BECQUEREL FORMULA FOR THE VERDET CONSTANT: MARGIN COMMENTS

The lines under comment

(a) Ω = (e/m)B/2
(b) n₊(ω) = n(ω − Ω), n₋(ω) = n(ω + Ω)
(c) θ = V B ℓ
(d) V = γ (e/(2mc)) λ |dn/dλ|, with γ = 1 for the normal Zeeman model
(e) V ∝ λ⁻² for Cauchy dispersion

Here B is a static magnetic field along the path of the light, ℓ the path length, θ the angle in radians through which the plane of polarisation turns, V the Verdet constant, n the refractive index without field, ω the angular frequency and λ = 2πc/ω the wavelength in vacuum. The charge of the electron is −e with e > 0, its mass is m, and SI units are used.

Note 1. Beside (b): what the signs + and − mean

Let B point along +z, and let the light travel along +z. The transverse field is written as one complex number, F = Ex + iEy, whose real and imaginary parts are the two real components. A circular wave of sense s = ±1 is

F = F₀ exp[is(ωt − kz)].

At fixed z, F turns from x towards y for s = +1 and from y towards x for s = −1. The index s thus names the sense of turning about B, right-handed for s = +1. It does not name a handedness relative to the direction of travel. All signs below follow from this choice.

Note 2. Beside (a): the equation of motion behind the Larmor frequency

Premises: the dispersion comes from electrons bound by isotropic harmonic forces; damping is absent; the magnetic force of the light wave is left out; the ions stand still. For one electron with resonance frequency ω₀, driven by the local field with components Gx and Gy, the force −e(G + v × B) gives

x″ = −ω₀² x − (e/m) Gx − (eB/m) y′
y″ = −ω₀² y − (e/m) Gy + (eB/m) x′

where a prime is a time derivative. Add i times the second line to the first and put u = x + iy, G = Gx + iGy. The magnetic terms combine as −y′ + ix′ = iu′, and by line (a) Ω is half of eB/m, so

u″ − 2iΩ u′ + ω₀² u = −(e/m) G.

The two coupled real equations have become one complex equation.

Note 3. Beside (a): why half the cyclotron frequency

View the motion from axes that turn about B at the rate Ω, by setting u = q exp(iΩt). Then

u′ = (q′ + iΩq) exp(iΩt)
u″ = (q″ + 2iΩq′ − Ω²q) exp(iΩt).

Inserted on the left side of the equation in Note 2, the terms in q′ cancel, and the terms in Ω² add up to +Ω². What remains is

q″ + (ω₀² + Ω²) q = −(e/m) G exp(−iΩt).

A rate other than Ω would leave a term in q′. This fixes the factor 1/2 in line (a): the Coriolis term carries a factor 2 that the magnetic force lacks. To first order in B the term Ω² drops out, and the electron in the turning axes obeys the equation it has without field. This is Larmor's theorem for the oscillator.

The drive has changed, however. A field G ∝ exp(isωt) appears in the turning axes as exp[i(sω − Ω)t], and since s² = 1,

sω − Ω = s(ω − sΩ).

The electron therefore responds to the wave of sense s as an electron without field responds to the frequency ω − sΩ.

Note 4. Beside (b): the same shift from the resonance denominator

The shift can be read off in the fixed axes too. With G = G₀ exp(isωt) and u = u₀ exp(isωt), the equation in Note 2 gives

u₀ = −(e/m) G₀ / D, where D = ω₀² − ω² + 2sωΩ.

Completing the square,

D = ω₀² − (ω − sΩ)² + Ω².

To first order in B this is the denominator without field, taken at ω − sΩ. For s = +1 the resonance moves up in frequency, for s = −1 it moves down.

Note 5. Beside (b): from one electron to the index of a dense glass

A shift of the single-electron response is not yet a shift of n, because neighbouring dipoles act on each electron. Let the local field be of the Lorentz form, G = F + P/(3ε₀), with the polarisation P = Px + iPy. Let there be N_j electrons per volume with resonance frequency ω_j and denominator D_j. Each carries the dipole −eu, so

P = 3ε₀ X G, with X = (e²/(3ε₀m)) Σ N_j/D_j.

Eliminating G gives P = ε₀ F · 3X/(1 − X). Both relations multiply a circular field by a real number, so a wave of sense s excites polarisation of the same sense.

For fields that depend on z and t alone, and with no magnetisation at optical frequencies, Maxwell's equations give

∂²F/∂z² = (1/c²) ∂²F/∂t² + μ₀ ∂²P/∂t².

The circular wave of Note 1 solves this when k = n_s ω/c, with

n_s² = 1 + 3X/(1 − X) = (1 + 2X)/(1 − X).

Every D_j has the same shift of argument, since every electron has the same e/m. Hence X, and with it any function of X, has that shift too:

n_s(ω) = n(ω − sΩ) to first order in B.

This is line (b). The local field alters the shape of n(ω) but leaves the rule for the shift as it is.

For a single kind of electron the result can be written out. With a = Ne²/(ε₀m) and X = a/(3D),

n_s² − 1 = a/(D − a/3).

The local field lowers the square of the resonance frequency by a/3 and leaves the magnetic term 2sωΩ in the denominator unchanged.

Note 6. Beside (c): where the factor 1/2 in the angle comes from

Let the light at z = 0 be polarised along x:

F = F₀ cos ωt = (F₀/2)[exp(iωt) + exp(−iωt)].

These are the two circular waves with equal amplitudes. After the length ℓ they read

F = (F₀/2){exp[i(ωt − k₊ℓ)] + exp[−i(ωt − k₋ℓ)]}.

Take out the mean of the two exponents:

F = F₀ exp[i(k₋ − k₊)ℓ/2] · cos[ωt − (k₊ + k₋)ℓ/2].

The cosine is real, so the field again swings along a straight line. The factor before it turns that line from x towards y by

θ = (k₋ − k₊)ℓ/2 = (ωℓ/(2c)) (n₋ − n₊).

The plane turns by half the phase difference between the circular waves. The angle is positive when n₋ > n₊, that is, when the wave turning right-handed about B has the smaller index and the higher phase velocity.

Note 7. Beside (d): the expansion, and what must not be expanded

Expand line (b) about ω:

n₋ − n₊ = n(ω + Ω) − n(ω − Ω) = 2(dn/dω)Ω + terms of order Ω³.

The terms of even order cancel in the difference. With Note 6,

θ = (ωℓ/c) Ω dn/dω = (e/(2mc)) ω (dn/dω) B ℓ.

This has the form θ = V B ℓ, and it gives

V = (e/(2mc)) ω dn/dω.

The shift applies to the argument of n and not to the factor ω in k = nω/c. That factor comes from the time derivatives in the wave equation, which are taken in the fixed axes. Shifting it as well would replace ω dn/dω by n + ω dn/dω, and a medium with constant n would then turn the polarisation. The formula derived here gives V = 0 for such a medium, as it must, because line (b) then makes n₊ and n₋ equal.

Note 8. Beside (d): the modulus sign and the meaning of λ

From λ = 2πc/ω follows dλ/dω = −λ/ω, and therefore

ω dn/dω = −λ dn/dλ.

So the formula with its sign is

V = −(e/(2mc)) λ dn/dλ.

Where the index falls with wavelength (normal dispersion), −dn/dλ = |dn/dλ|, and line (d) with γ = 1 results. In that range V is positive: the plane turns right-handed about B, which is the sense in which a current circulates in a coil that produces B. Where n rises with λ, the modulus would give the wrong sign.

The wavelength in this formula is the one in vacuum. The wavelength in the glass, λ/n, has a different logarithmic derivative with respect to ω when n depends on ω.

Note 9. Beside "γ = 1 for the normal Zeeman model"

The oscillator can be replaced by an atom with quantised levels. Premises: one electron, spin left out; a ground state |0⟩ without angular momentum, energy zero; an excited triplet with magnetic quantum numbers M = 1, 0, −1 at energy ħω₀. To first order in B the magnetic energy is ΩL_z, so the levels M = ±1 lie at ħ(ω₀ ± Ω).

For s = +1 the electron has the energy eG·r in the light field, with

eG·r = (eG₀/2)[(x + iy) exp(−iωt) + (x − iy) exp(iωt)].

The operator x + iy raises M by one, and x − iy lowers it by one. First-order perturbation theory gives the amplitudes of the two excited states,

c₊ = −(eG₀ d/(2ħ)) exp(−iωt)/(ω₀ + Ω − ω)
c₋ = −(eG₀ d′/(2ħ)) exp(iωt)/(ω₀ − Ω + ω),

where d = ⟨1|x + iy|0⟩ and d′ = ⟨−1|x − iy|0⟩. Mirror symmetry makes |d| = |d′|. The mean displacement is

⟨x + iy⟩ = d c₊* + d′* c₋ = −(eG₀|d|²/(2ħ)) exp(iωt) · R,

R = 1/(ω₀ + Ω − ω) + 1/(ω₀ − Ω + ω) = 2ω₀/[ω₀² − (ω − Ω)²].

R is the response without field, taken at ω − Ω. The term with ω₀ − Ω + ω, which has no resonance at positive ω when Ω < ω₀, is needed for this: it moves oppositely to the resonant term, and together they make a pure shift of ω. For s = −1 the levels M = ±1 exchange roles, and Ω changes sign.

Now let the levels split by ±għΩ instead of ±ħΩ, with the matrix elements and the ground state as before and one g for all resonances. Then gΩ replaces Ω in R, hence in line (b), hence in V. The result is line (d) with γ = g. The normal Zeeman splitting is the case g = 1.

Note 10. Beside (e): how far the inverse square carries

With Cauchy dispersion, n = A + C/λ² and C > 0, one has (λ/2)|dn/dλ| = C/λ². For γ = 1,

V = eC/(mcλ²).

The constant A drops out, and V ∝ λ⁻² follows without further approximation.

A single resonance at the vacuum wavelength λ₀ gives a different law. Using Note 5 without magnetic field, write its index as

n² = 1 + Sλ²/(λ² − λ₀²), S > 0, λ > λ₀.

Differentiate both sides and divide by 2:

n dn/dλ = −Sλλ₀²/(λ² − λ₀²)².

Hence dn/dλ < 0 throughout this range, and

V = (e/(2mc)) Sλ²λ₀² / [n(λ² − λ₀²)²].

To compare with the inverse square, put p = λ₀²/λ² and multiply by λ²:

Vλ² = (e/(2mc)) Sλ₀² / [(1 − p)^(3/2) (1 + S − p)^(1/2)].

Both factors in the denominator shrink as p grows. So Vλ² rises steadily as λ comes down towards λ₀. For λ much larger than λ₀, p tends to zero and

Vλ² → (e/(2mc)) Sλ₀²/√(1 + S).

This is the Cauchy law with C = Sλ₀²/(2√(1 + S)). At every finite wavelength above λ₀ the single-resonance V lies above this limiting law.

Note 11. Beside (c): a field that is not uniform and not parallel

In a fibre around a conductor, B may change along the path and may have a component across it. The crosswise component has no effect to first order. Its force on the transverse motion of an electron points along the fibre. The longitudinal motion and longitudinal field that result are of first order in that component, and they act back on the transverse motion through one more factor of B. The effect on the transverse wave is of second order.

What remains is the component along the fibre. In each short piece dl the circular waves are the eigenwaves, their phase differences add from piece to piece, and so

θ = V ∫ B·dl,

with θ counted right-handed about the direction of travel.

Premises for the fibre: the guided light is treated as a plane wave in the core glass; there is no linear birefringence; the loop is plane, and without current the polarisation keeps its angle to the plane of the loop. Let the fibre make N complete turns around a conductor with steady current I, with its two ends meeting so that the path is closed, and let the surroundings be non-magnetic. Ampère's law then gives ∫ B·dl = μ₀NI, and

θ = μ₀ V N I.

The sign is positive when the light runs in the direction of the field lines of the current. Neither the radius of the loop nor the position of the conductor inside it enters.

Note 12. Beside (c): reading the angle

Let a polarising beam splitter at the fibre end send the light to two detectors, with axes at the angles +π/4 and −π/4 to the polarisation found without current. The powers are proportional to cos²(θ − π/4) and cos²(θ + π/4). Their difference divided by their sum is

Q = sin 2θ,

because the sum of the two squares is 1. The sign of Q gives the direction of the current for |θ| < π/2.

Note 13. Numerical illustration: a fused silica fibre current sensor

The core is represented by a model glass with one electronic resonance. Its parameters are assumed: S = 1.1 and λ₀ = 90 nm. The normal Zeeman value γ = 1 is part of the model. The numbers that follow belong to this model and not to a measured fibre.

Given: vacuum wavelength λ = 850 nm, N = 20 turns, current I = 1000 A.

Index, from Note 10: n = 1.453.

Dispersion: λ|dn/dλ| = 0.00868.

Prefactor: e/(2mc) = 293.3 rad/(T m).

Verdet constant, their product: V = 2.55 rad/(T m).

The limiting inverse-square law of Note 10 gives 2.50 rad/(T m), which is lower, as derived there.

The single-resonance V climbs away from the limiting inverse-square law as λ comes down towards λ₀, while at long wavelengths the two curves nearly merge. Both are plotted against the vacuum wavelength on logarithmic axes, with S = 1.1, λ₀ = 90 nm and γ = 1 held fixed.

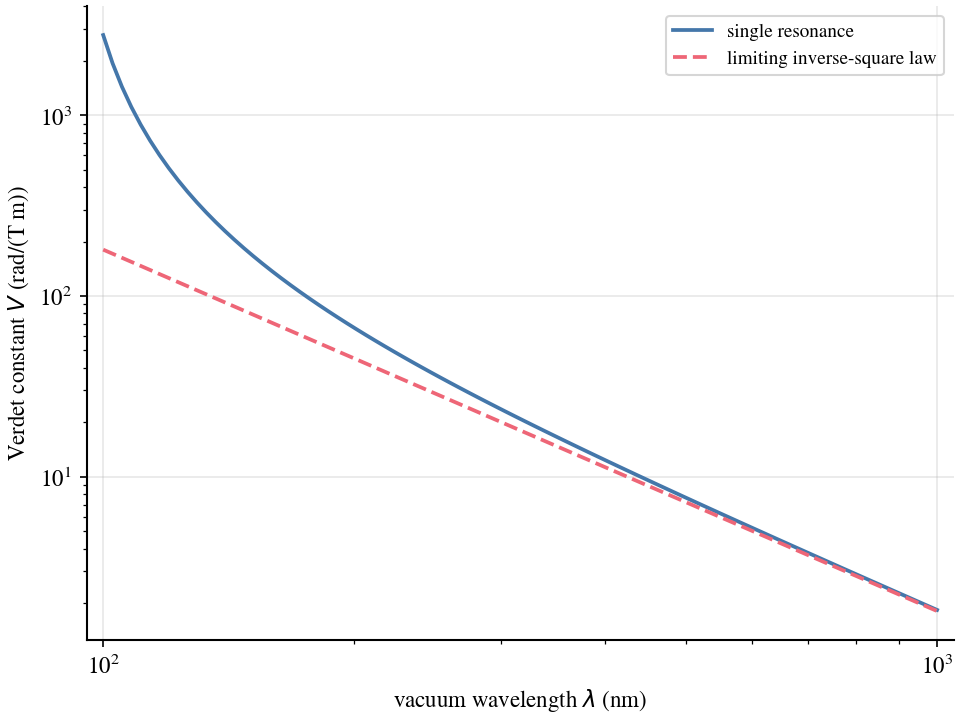

To test the expansion in Note 7, take a uniform field of 1 T and compute n₊ and n₋ from the full denominators D of Note 4, with ω₀ = 2πc/λ₀. The rotation per length from Note 6 is then 2.546 rad/m, and VB is 2.546 rad/m.

Line integral of the field: μ₀NI = 0.0251 T m.

Rotation: θ = μ₀VNI = 0.0640 rad, or 3.67 degrees.

Detector signal: Q = sin 2θ = 0.128.